# Langreth rules and the Keldysh equation for the lesser function

**Lecturer:** The occupation of a level out of equilibrium sits in its lesser function. To find it, we start from a contour equation and turn it into equations in ordinary time. Units have $\hbar=1$ until we reach numbers. The contour runs forward from $t_0$ to a time $t_m$ later than every time of interest, then back to $t_0$. A contour point is a time plus a branch, $t_+$ (forward) or $t_-$ (backward), and every backward point is later on the contour than every forward point. I consider kernels of the form

$$X(\tau,\tau')=X^\delta(t)\,\delta_C(\tau,\tau')+\begin{cases}X^>(t,t') & \tau \text{ later on the contour}\\ X^<(t,t') & \tau' \text{ later on the contour}\end{cases}$$

with $X^>$ and $X^<$ bounded. The retarded and advanced parts are defined by

$$X^R(t,t')=X^\delta(t)\delta(t-t')+\theta(t-t')\,[X^>-X^<](t,t'),$$
$$X^A(t,t')=X^\delta(t)\delta(t-t')-\theta(t'-t)\,[X^>-X^<](t,t').$$

Subtracting them, and using $\theta(t-t')+\theta(t'-t)=1$, gives

$$X^R-X^A=X^>-X^<.\tag{1}$$

**Student:** What happens when both arguments lie on the same branch?

**Lecturer:** On the forward branch contour order is time order. Call that component $X^T$. Replacing $\theta(t'-t)$ by $1-\theta(t-t')$, or the reverse, gives

$$X^T=X^<+X^R=X^>+X^A.\tag{2}$$

On the backward branch the order is reversed. There $\int_C d\tau=-\int dt$, so $\delta_C$ must be $-\delta(t-t')$ to keep $\int_C d\tau'\,\delta_C(\tau,\tau')h(\tau')=h(\tau)$. Hence

$$X^{\tilde T}=X^<-X^A=X^>-X^R.\tag{3}$$

## The Langreth rules

**Lecturer:** Let $Z(\tau,\tau')=\int_C d\tau_1\,X(\tau,\tau_1)Y(\tau_1,\tau')$. For $Z^<$, put $\tau$ on the forward branch and $\tau'$ on the backward one. Then split the integral by the branch of $\tau_1$. From here on, a product of real-time functions means an integral over the middle time from $t_0$ to $t_m$:

$$Z^<=X^T Y^<-X^<Y^{\tilde T}.$$

The minus sign is the direction of the backward branch. Insert (2) and (3):

$$Z^<=(X^R+X^<)Y^<-X^<(Y^<-Y^A)=X^RY^<+X^<Y^A.\tag{4}$$

**Student:** Your answer seems to depend on where the contour turns. Why should $t_m$ drop out?

**Lecturer:** In $X^RY^<$ the middle time cannot exceed $t$, and in $X^<Y^A$ it cannot exceed $t'$. The stretch from the later of these times to $t_m$ therefore contributes nothing.

The greater component has $\tau$ on the backward branch and $\tau'$ on the forward one:

$$Z^>=X^>Y^T-X^{\tilde T}Y^>=X^>(Y^>+Y^A)-(X^>-X^R)Y^>=X^RY^>+X^>Y^A.\tag{5}$$

**Student:** For the retarded part you would like to use (2) on $Z$. But (2) was derived for kernels of your special form. Is $Z$ one of them?

**Lecturer:** That has to be shown. With both outer arguments on the forward branch, $Z^T=X^TY^T-X^<Y^>$. Subtract (4) and use (2) for both factors:

$$\begin{aligned}Z^T-Z^<&=(X^R+X^<)(Y^R+Y^<)-X^<Y^>-X^RY^<-X^<Y^A\\&=X^RY^R+X^<\,[Y^R-Y^A-(Y^>-Y^<)]\\&=X^RY^R,\end{aligned}$$

where the bracket vanishes by (1). Similarly, using the other form of (2) for $Y$,

$$\begin{aligned}Z^T-Z^>&=(X^R+X^<)(Y^>+Y^A)-X^<Y^>-X^RY^>-X^>Y^A\\&=(X^R+X^<-X^>)Y^A=X^AY^A.\end{aligned}$$

The first difference vanishes for $t<t'$, the second for $t>t'$. So $Z^T$ equals $Z^<$ or $Z^>$ according to the order of its arguments, as the form requires.

**Student:** And on the backward branch?

**Lecturer:** There $Z^{\tilde T}=X^>Y^<-X^{\tilde T}Y^{\tilde T}$. With (3),

$$Z^{\tilde T}=X^>Y^<-(X^>-X^R)(Y^<-Y^A)=X^>Y^A+X^RY^<-X^RY^A.$$

Subtracting this from (4) gives $Z^<-Z^{\tilde T}=(X^<-X^>+X^R)Y^A=X^AY^A$. Subtracting it from (5) gives $Z^>-Z^{\tilde T}=X^R(Y^>-Y^<+Y^A)=X^RY^R$. These are the relations (3) for $Z$, so $Z$ has the required form and

$$Z^R=X^RY^R,\qquad Z^A=X^AY^A.\tag{6}$$

Because $Z$ is again such a kernel, the rules can be repeated. For three factors, applying (4) to $X(YW)$ gives

$$(XYW)^<=X^RY^RW^<+X^RY^<W^A+X^<Y^AW^A.\tag{7}$$

## From Dyson to Keldysh

**Lecturer:** Now take one spinless level of energy $\varepsilon$, with operator $d$. Define $G(\tau,\tau')=-i\langle T_C\,d(\tau)d^\dagger(\tau')\rangle$, with fermionic contour ordering. Then $G^<(t,t')=i\langle d^\dagger(t')d(t)\rangle$, and the occupation is $n(t)=-iG^<(t,t)$. The premise is that the initial state lets us write the contour series $G=G_0+G_0\Sigma G_0+G_0\Sigma G_0\Sigma G_0+\dots$, where $G_0$ is the function of the uncoupled level. Factoring out $G_0$ on the left or on the right gives two forms of the Dyson equation:

$$G=G_0+G_0\Sigma G,\qquad G=G_0+G\Sigma G_0.\tag{8}$$

By (6), their retarded and advanced parts have the same forms with superscript $R$ or $A$ throughout. By (7), the lesser part of the first form is

$$G^<=G_0^<+G_0^R\Sigma^RG^<+G_0^R\Sigma^<G^A+G_0^<\Sigma^AG^A.$$

**Student:** The unknown $G^<$ is on both sides. Are you going to iterate?

**Lecturer:** There is no need. Collect it on the left:

$$(1-G_0^R\Sigma^R)\,G^<=G_0^<(1+\Sigma^AG^A)+G_0^R\Sigma^<G^A.\tag{9}$$

Now multiply from the left by $1+G^R\Sigma^R$. This removes the factor on the left, because

$$(1+G^R\Sigma^R)(1-G_0^R\Sigma^R)=1+\left(G^R-G_0^R-G^R\Sigma^RG_0^R\right)\Sigma^R=1,$$

where the second form in (8) makes the parenthesis zero. The same equation gives $(1+G^R\Sigma^R)G_0^R=G^R$. Therefore

$$\boxed{G^<=(1+G^R\Sigma^R)\,G_0^<\,(1+\Sigma^AG^A)+G^R\Sigma^<G^A}\tag{10}$$

**Student:** I have seen this written with the last term alone. What entitles me to drop the first?

**Lecturer:** Rewrite it so that its content shows. The uncoupled level with initial occupation $n_0$ has

$$G_0^<(t,t')=i n_0e^{-i\varepsilon(t-t')},\quad G_0^R(t,t_0)=-ie^{-i\varepsilon(t-t_0)},\quad G_0^A(t_0,t')=ie^{i\varepsilon(t'-t_0)},$$

with values at $t_0$ understood as limits from later times. Since $(-i)(i)=1$,

$$G_0^<(t,t')=G_0^R(t,t_0)\,(in_0)\,G_0^A(t_0,t').$$

The factor $1+G^R\Sigma^R$ turns $G_0^R$ into $G^R$. On the other side, $G_0^A(1+\Sigma^AG^A)=G^A$ by the first form in (8). The first term of (10) is therefore

$$G^R(t,t_0)\,(in_0)\,G^A(t_0,t').\tag{11}$$

It carries the initial occupation forward. If $G^R(t,t_0)\to0$ as $t_0\to-\infty$ at fixed $t$, and likewise $G^A(t_0,t')\to0$, then (11) vanishes and

$$G^<=G^R\Sigma^<G^A.\tag{12}$$

**Student:** You say "if". Show me a case where it fails, and one I can check without contours.

**Lecturer:** Couple the level, with $\varepsilon=0$, to a single orbital of energy zero through a real amplitude $v$. Let that orbital start with occupation $f$, uncorrelated with the level, and set $t_0=0$. The one-particle Hamiltonian is $v$ times the matrix that swaps the two orbitals. An electron therefore stays on its orbital with amplitude $\cos vt$ and changes orbital with amplitude $-i\sin vt$. This gives

$$n(t)=n_0\cos^2vt+f\sin^2vt.$$

**Student:** And from (10)?

**Lecturer:** Here $G^R(t,t_1)=-i\cos v(t-t_1)$ for $t>t_1$, and $\Sigma^<=iv^2f$. Expression (11) gives $n_0\cos^2vt$. The last term gives

$$v^2f\left[\int_0^t\cos v(t-t_1)\,dt_1\right]^2=f\sin^2vt.$$

The two answers agree. Since $\cos vt$ has no limit of zero at late times, (12) may not be used for this pair.

## A level between two electrodes

**Student:** Then what makes $G^R$ decay?

**Lecturer:** A continuum of lead states, in the following model. Take a defect orbital in a memory oxide between two Pt electrodes, $\alpha=L,R$. Electrons do not interact, and

$$H=\varepsilon d^\dagger d+\sum_{k\alpha}\left[\varepsilon_{k\alpha}c^\dagger_{k\alpha}c_{k\alpha}+V_{k\alpha}c^\dagger_{k\alpha}d+V^*_{k\alpha}d^\dagger c_{k\alpha}\right]$$

for $t>t_0$. Before that, the level and the electrodes are uncoupled, each electrode in equilibrium with its own chemical potential $\mu_\alpha$. This initial state is Gaussian, so Wick's theorem applies to the expansion in $V$. Each excursion from the level into a lead state and back inserts $|V_{k\alpha}|^2g_{k\alpha}$ between two factors $G_0$, where $g_{k\alpha}$ is the uncoupled lead function. That is the series used above, with $\Sigma=\sum_{k\alpha}|V_{k\alpha}|^2g_{k\alpha}$.

Define $\Gamma_\alpha(\omega)=2\pi\sum_k|V_{k\alpha}|^2\delta(\omega-\varepsilon_{k\alpha})$. From $g^<_{k\alpha}(t,t')=if_\alpha(\varepsilon_{k\alpha})e^{-i\varepsilon_{k\alpha}(t-t')}$,

$$\Sigma^<(t,t')=i\sum_\alpha\int\frac{d\omega}{2\pi}\,\Gamma_\alpha(\omega)f_\alpha(\omega)e^{-i\omega(t-t')},\quad f_\alpha(\omega)=\frac12\left[1-\tanh\frac{\omega-\mu_\alpha}{2k_BT}\right].$$

The last expression is the Fermi function.

**Student:** And the retarded self-energy? A constant $\Gamma_\alpha$ would give you $\theta(t)\delta(t)$, which is ambiguous.

**Lecturer:** So take a limit. Let $\Gamma_\alpha(\omega)=\Gamma_\alpha W^2/(W^2+\omega^2)$, and let $W\to\infty$ at the end. Since $g^>_{k\alpha}-g^<_{k\alpha}=-ie^{-i\varepsilon_{k\alpha}(t-t')}$, with $\Gamma=\Gamma_L+\Gamma_R$,

$$\Sigma^R(t,t')=-i\Gamma\,\theta(t-t')\,\frac W2e^{-W(t-t')}\;\longrightarrow\;-\frac{i\Gamma}2\delta(t-t'),$$

because $\int_0^\infty (W/2)e^{-Ws}ds=1/2$. The retarded Dyson equation becomes $i\partial_tG^R=(\varepsilon-i\Gamma/2)G^R$ for $t>t'$, with starting value $-i$. Thus

$$G^R(t,t')=-i\theta(t-t')e^{-(i\varepsilon+\Gamma/2)(t-t')},$$

which decays. With $t_0=0$, expression (11) contributes $n_0e^{-\Gamma t}$ to the occupation.

**Student:** So after a few times $1/\Gamma$ everything is steady?

**Lecturer:** We must inspect the second term too, because its integrals start at $t_0$. For one frequency,

$$\int_0^tdt_1\,G^R(t,t_1)e^{-i\omega t_1}=e^{-i\omega t}\,\frac{1-e^{i(\omega-\varepsilon)t-\Gamma t/2}}{\omega-\varepsilon+i\Gamma/2}.$$

The factor $G^A$ supplies the complex conjugate. With $E=e^{-\Gamma t/2}$,

$$n(t)=n_0E^2+\sum_\alpha\Gamma_\alpha\int\frac{d\omega}{2\pi}\,f_\alpha(\omega)\,\frac{1+E^2-2E\cos[(\omega-\varepsilon)t]}{(\omega-\varepsilon)^2+\Gamma^2/4}.\tag{13}$$

So the second term depends on time as well, through $E$ and through the cosine under the integral.

**Student:** Give me a check on that formula.

**Lecturer:** Fill both electrodes, $f_\alpha=1$. Then $\Sigma^<(t_1,t_2)=i\Gamma\delta(t_1-t_2)$, and the second term is $\Gamma\int_0^te^{-\Gamma(t-t_1)}dt_1=1-e^{-\Gamma t}$. If the level also starts full, $n(t)=1$ at all times, as it must when every state is full.

For $t\to\infty$, (13) leaves the result of (12):

$$n_\infty=\sum_\alpha\Gamma_\alpha\int\frac{d\omega}{2\pi}\,\frac{f_\alpha(\omega)}{(\omega-\varepsilon)^2+\Gamma^2/4}.$$

Substituting $\omega=\varepsilon+\tfrac12\Gamma\tan\vartheta$ makes the Lorentzian weight uniform:

$$n_\infty=\sum_\alpha n_\alpha,\qquad n_\alpha=\frac{\Gamma_\alpha}{\Gamma}\int_{-\pi/2}^{\pi/2}\frac{d\vartheta}{\pi}\,f_\alpha\!\left(\varepsilon+\tfrac12\Gamma\tan\vartheta\right).\tag{14}$$

**Student:** I want a bound on the error at finite time, without evaluating oscillating integrals.

**Lecturer:** Subtract $n_\infty$ from (13). Both $n_0$ and $f_\alpha$ lie between 0 and 1, $|\cos|\le1$, and the Lorentzian weights add up to 1. Hence

$$|n(t)-n_\infty|\le n_0E^2+E^2+2E\le2E+2E^2.\tag{15}$$

## Numbers for the oxide defect

**Student:** Put numbers in.

**Lecturer:** The temperature is 300 K and the bias is 0.2 V. Measure energies from the midpoint of the two chemical potentials, so $\mu_L=+eV_b/2=$ 100 meV and $\mu_R=-eV_b/2=$ −100 meV, with $e>0$ and $V_b$ the bias. The model parameters are assumed: $\Gamma_L=$ 3 meV, $\Gamma_R=$ 1 meV and $\varepsilon=$ 20 meV. Equation (14), integrated numerically, gives

| Part of the steady occupation | Value |
|---|---|
| left electrode, $n_L$ | 0.711 |
| right electrode, $n_R$ | 0.00395 |
| sum, $n_\infty$ | 0.715 |

**Student:** And when may I use it?

**Lecturer:** Restore $\hbar$, so that $E=e^{-\Gamma t/(2\hbar)}$. At $t=$ 5 ps after the coupling is switched on, $\Gamma t/\hbar=$ 30.4. The initial occupation then enters with weight $E^2=$ 6.37 × 10⁻¹⁴, and the bound (15) on the whole deviation is 5.05 × 10⁻⁷. This is less than a thousandth of $n_\infty$. At that time (12) therefore gives the model's occupation to better than one part in a thousand, whatever the value of $n_0$.

An initially full level and an initially empty one approach the same steady occupation $n_\infty$, and the gap between their curves closes as $e^{-\Gamma t/\hbar}$. The curves show $n(t)$ from (13), with $\hbar$ restored, for $n_0=1$ and $n_0=0$. Held fixed are the temperature of 300 K, the bias of 0.2 V, $\Gamma_L=$ 3 meV, $\Gamma_R=$ 1 meV and $\varepsilon=$ 20 meV.

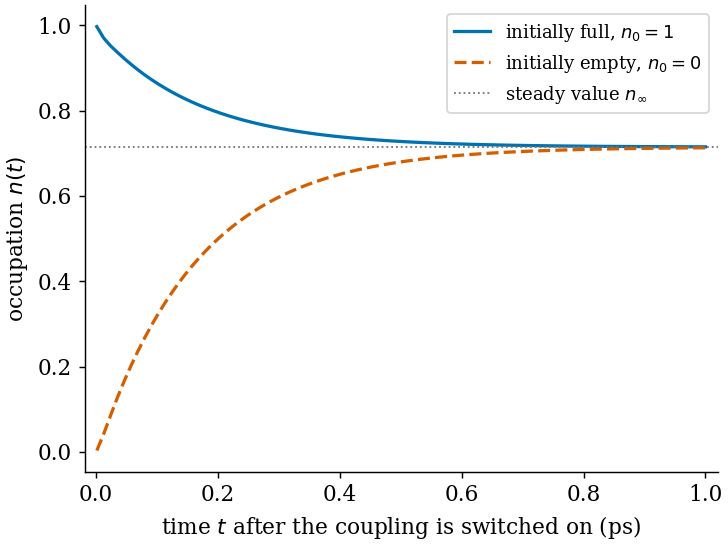

